## Harmonic sampling errors of the BAOAB Langevin integrator

### One bond, one mode

Take a silicon atom and an oxygen atom that move classically along a line, with displacements $x_{\rm Si}$ and $x_{\rm O}$ from equilibrium and potential energy $\tfrac12\kappa(x_{\rm O}-x_{\rm Si})^2$. Each atom is coupled to a bath at temperature $T$ with the same friction $\gamma>0$:

$$
dx_i=v_i\,dt,\qquad dv_i=\frac{F_i}{m_i}\,dt-\gamma v_i\,dt+\sqrt{\frac{2\gamma k_BT}{m_i}}\,dW_i . \tag{1}
$$

Here $F_i$ is the force and the $W_i$ are independent Wiener processes. The bond extension $x=x_{\rm O}-x_{\rm Si}$, with velocity $v$, has the reduced mass $m=m_{\rm Si}m_{\rm O}/(m_{\rm Si}+m_{\rm O})$ and the angular frequency $\omega=\sqrt{\kappa/m}$. Equipartition gives the canonical variances $\langle x^2\rangle=k_BT/(m\omega^2)$ and $\langle v^2\rangle=k_BT/m$. The sampling error of an integrator is the departure of its stationary variances from these values.

One BAOAB step of length $h$ applies the following substeps in the order B, A, O, A, B:

$$
\begin{aligned}
\text{B}:&\quad v_i\leftarrow v_i+\tfrac12 hF_i/m_i,\\
\text{A}:&\quad x_i\leftarrow x_i+\tfrac12 hv_i,\\
\text{O}:&\quad v_i\leftarrow c\,v_i+\sqrt{(1-c^2)k_BT/m_i}\;R_i,\qquad c=e^{-\gamma h}.
\end{aligned} \tag{2}
$$

The $R_i$ are independent standard normal numbers, drawn afresh at each step. Substep O integrates the friction and noise terms of Eq. (1) over the time $h$, since $\int_0^h2\gamma e^{-2\gamma t}dt=1-c^2$.

Substep O adds noise of variance $(1-c^2)k_BT/m$ to $v$, and noise of variance $(1-c^2)k_BT/(m_{\rm Si}+m_{\rm O})$ to the centre-of-mass velocity $V$. The two Gaussian noises have zero covariance and are therefore independent. The forces cancel in $V$, so $V$ relaxes to its canonical variance $k_BT/(m_{\rm Si}+m_{\rm O})$. The stretch remains as a single oscillator that obeys Eq. (2) with mass $m$ and force $-\kappa x$.

### The step as a linear map

Define

$$
q=x\sqrt{\frac{m\omega^2}{k_BT}},\qquad p=v\sqrt{\frac{m}{k_BT}},\qquad a=\frac{\omega h}{2},
$$

so that the canonical covariance matrix of $z=(q,p)^{\mathsf T}$ is the identity. The deterministic parts of the substeps are

$$
B=\begin{pmatrix}1&0\\-a&1\end{pmatrix},\qquad A=\begin{pmatrix}1&a\\0&1\end{pmatrix},\qquad O=\begin{pmatrix}1&0\\0&c\end{pmatrix}.
$$

A full step is $z_{n+1}=Mz_n+gR_n$, with $M=BAOAB$ and one standard normal number $R_n$. The noise passes through the last two substeps, so $g=\sqrt{1-c^2}\,BA\,(0,1)^{\mathsf T}$. Multiplying out gives

$$
M=\begin{pmatrix}1-a^2(1+c)&a(1+c)\\-a(1+c)(1-a^2)&c-a^2(1+c)\end{pmatrix},\qquad g=\sqrt{1-c^2}\begin{pmatrix}a\\1-a^2\end{pmatrix}. \tag{3}
$$

The characteristic polynomial of $M$ is

$$
P(\lambda)=\lambda^2-(1+c)(1-2a^2)\,\lambda+c .
$$

By the Schur–Cohn criterion, both roots lie inside the unit circle if and only if $|c|<1$, $P(1)>0$ and $P(-1)>0$. Positive friction gives $0<c<1$, and

$$
P(1)=2(1+c)a^2,\qquad P(-1)=2(1+c)(1-a^2).
$$

The stability condition is thus $a<1$, or $\omega h<2$, whatever the positive value of $\gamma$.

Under this condition $M^n\to0$. The initial state is forgotten, and $z_n$ tends in distribution to a sum of independent Gaussian terms with zero mean. Its covariance $\Sigma$ obeys the discrete Lyapunov equation

$$
\Sigma=M\Sigma M^{\mathsf T}+gg^{\mathsf T}. \tag{4}
$$

The difference $\Delta$ of two solutions satisfies $\Delta=M^n\Delta(M^{\mathsf T})^n$ for every $n$ and hence vanishes. Any solution we find is therefore the stationary covariance.

### Closed-form solution

Substep O leaves $\langle q^2\rangle$ unchanged, multiplies $\langle qp\rangle$ by $c$, and turns $\langle p^2\rangle$ into $c^2\langle p^2\rangle+1-c^2$. It preserves all three moments if they arrive with $\langle qp\rangle=0$ and $\langle p^2\rangle=1$.

Try $\Sigma=\mathrm{diag}(X,Y)$ at the start of the step. After B and A the moments are

$$
\langle qp\rangle=a\left[Y-(1-a^2)X\right],\qquad \langle p^2\rangle=a^2X+Y .
$$

Setting these to 0 and 1 gives $X=1$ and $Y=1-a^2$. Carrying this covariance through the whole step gives the following moments.

| Stage | $\langle q^2\rangle$ | $\langle qp\rangle$ | $\langle p^2\rangle$ |
|---|---|---|---|
| start | $1$ | $0$ | $1-a^2$ |
| after first B | $1$ | $-a$ | $1$ |
| after first A | $1-a^2$ | $0$ | $1$ |
| after O | $1-a^2$ | $0$ | $1$ |
| after second A | $1$ | $a$ | $1$ |
| after second B | $1$ | $0$ | $1-a^2$ |

The last row equals the first, so the trial solves Eq. (4). In physical units the stationary end-of-step moments, for $\gamma>0$ and $0<\omega h<2$, are

$$
\boxed{\;\langle x^2\rangle=\frac{k_BT}{m\omega^2},\qquad \langle xv\rangle=0,\qquad \langle v^2\rangle=\frac{k_BT}{m}\left(1-\frac{\omega^2h^2}{4}\right).\;} \tag{5}
$$

The position is Gaussian with the canonical variance, so its whole distribution is free of step-size error. The end-of-step kinetic temperature $T_{\rm kin}=m\langle v^2\rangle/k_B$ falls short of $T$ by $a^2T$. Friction is absent from Eq. (5) because O, the one substep that contains it, leaves the stationary moments unchanged.

Every row of the table has the covariance determinant $1-a^2$, against the canonical value 1. No single stage therefore samples the canonical joint distribution of $x$ and $v$. Each variance separately is canonical if $x$ is recorded at the end of the step and $v$ directly after O.

### Numbers for a model Si–O stretch

To represent a Si–O stretch in an oxide, assume a model wavenumber $\tilde\nu=$ 1100 cm⁻¹, with $\omega=2\pi c_0\tilde\nu$ and $c_0$ the speed of light. Assume also a friction of 10 ps⁻¹ and, for comparison, one of 1000 ps⁻¹. The results below belong to this model.

The masses $m_{\rm Si}=$ 28.085 amu and $m_{\rm O}=$ 15.999 amu give $m=$ 10.19 amu. Then $\omega=$ 0.207 rad/fs and $\kappa=$ 727 N/m, and stability requires $h<$ 9.65 fs. At $T=$ 1300 K the root-mean-square bond extension is 4.97 pm for every stable step.

In the next table, $\langle q^2\rangle$ and $\langle p^2\rangle$ come from solving Eq. (4) numerically as a linear system for the entries of $\Sigma$. The last two columns come from Eq. (5).

| $h$ (fs) | $\gamma$ (ps⁻¹) | $\omega h$ | $\langle q^2\rangle$ | $\langle p^2\rangle$ | $1-\omega^2h^2/4$ | $T_{\rm kin}$ (K) |
|---|---|---|---|---|---|---|
| 1 | 10 | 0.207 | 1.00000 | 0.98927 | 0.98927 | 1286.0 |
| 1 | 1000 | 0.207 | 1.00000 | 0.98927 | 0.98927 | 1286.0 |
| 4 | 10 | 0.829 | 1.00000 | 0.82827 | 0.82827 | 1076.8 |
| 8 | 10 | 1.66 | 1.00000 | 0.31308 | 0.31308 | 407.0 |

With the 1 fs step the stretch reads 13.95 K too cold, an error of 1.07 %. Raising the bath temperature to $T/(1-a^2)=$ 1314.1 K would make it read 1300 K. The position variance would then exceed its canonical value at 1300 K by the fraction $a^2/(1-a^2)$, or 1.08 %.

### Comparison with a general harmonic system

Consider $N$ coordinates with mass matrix $D=\mathrm{diag}(m_i)$ and potential energy $\tfrac12\mathbf x^{\mathsf T}\Phi\,\mathbf x$, where $\Phi$ is symmetric and positive definite. Let all coordinates share one friction $\gamma>0$. An orthogonal transformation of the mass-weighted coordinates $D^{1/2}\mathbf x$ diagonalises $K=D^{-1/2}\Phi D^{-1/2}$, with eigenvalues $\omega_k^2$. It also maps independent standard normal numbers to independent standard normal numbers. Equation (2) therefore separates into $N$ independent copies of the one-mode problem.

If $\omega_{\max}h<2$, Eq. (5) holds for each mode. The mass-weighted positions and velocities then have the covariances $k_BTK^{-1}$ and $k_BT(\mathbb 1-h^2K/4)$. Removing the mass weighting gives

$$
\langle\mathbf x\mathbf x^{\mathsf T}\rangle=k_BT\,\Phi^{-1},\qquad \langle\mathbf v\mathbf v^{\mathsf T}\rangle=k_BT\left(D^{-1}-\frac{h^2}{4}D^{-1}\Phi D^{-1}\right). \tag{6}
$$

A mode of zero frequency has no stationary position, but its velocity relaxes under O to the canonical variance. The velocity formula thus extends to positive semidefinite $\Phi$. Its diagonal entries give the kinetic temperature of each coordinate:

$$
T_i=\frac{m_i\langle v_i^2\rangle}{k_B}=T\left(1-\frac{h^2\Phi_{ii}}{4m_i}\right). \tag{7}
$$

The two-atom model reproduces Eq. (7) directly. Its atomic velocities are $v_{\rm O}=V+(m/m_{\rm O})v$ and $v_{\rm Si}=V-(m/m_{\rm Si})v$. The independence of $V$ and $v$, together with Eq. (5), gives

$$
\frac{T_i}{T}=\frac{m_i}{m_{\rm Si}+m_{\rm O}}+\frac{m}{m_i}(1-a^2)=1-\frac{h^2\kappa}{4m_i},
$$

which is Eq. (7) with $\Phi_{ii}=\kappa$. At the 1 fs step the oxygen atom reads 8.89 K too cold and the silicon atom 5.06 K too cold, although both are coupled to the same bath. Since $1/m_{\rm O}+1/m_{\rm Si}=1/m$, the two deficits add up to the 13.95 K of the stretch mode, and the lighter atom carries the larger share.

The variance of the bond extension stays canonical at every stable step, while the kinetic temperatures fall quadratically with $h$, that of oxygen faster than that of silicon, and that of the stretch tends to zero at the stability limit of 9.65 fs. The curves show Eqs. (5) and (7) relative to the canonical values for $\tilde\nu=$ 1100 cm⁻¹ and hold for any positive friction. The points are the numerical solutions of Eq. (4) for $\gamma=$ 10 ps⁻¹.

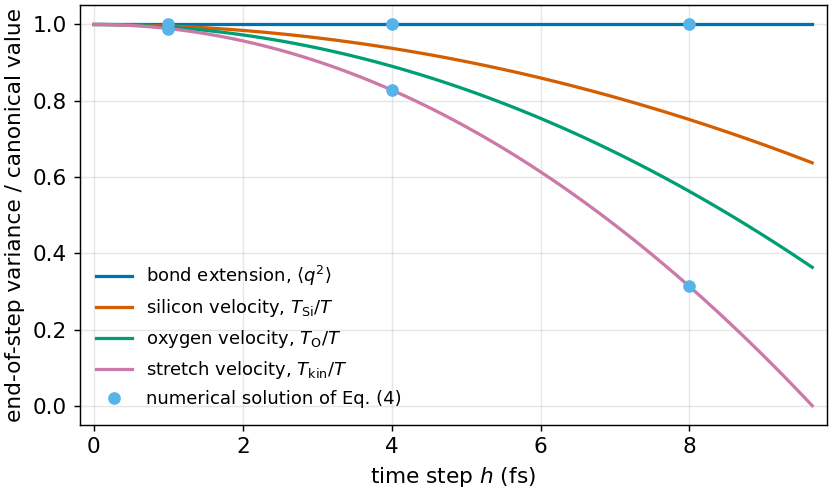

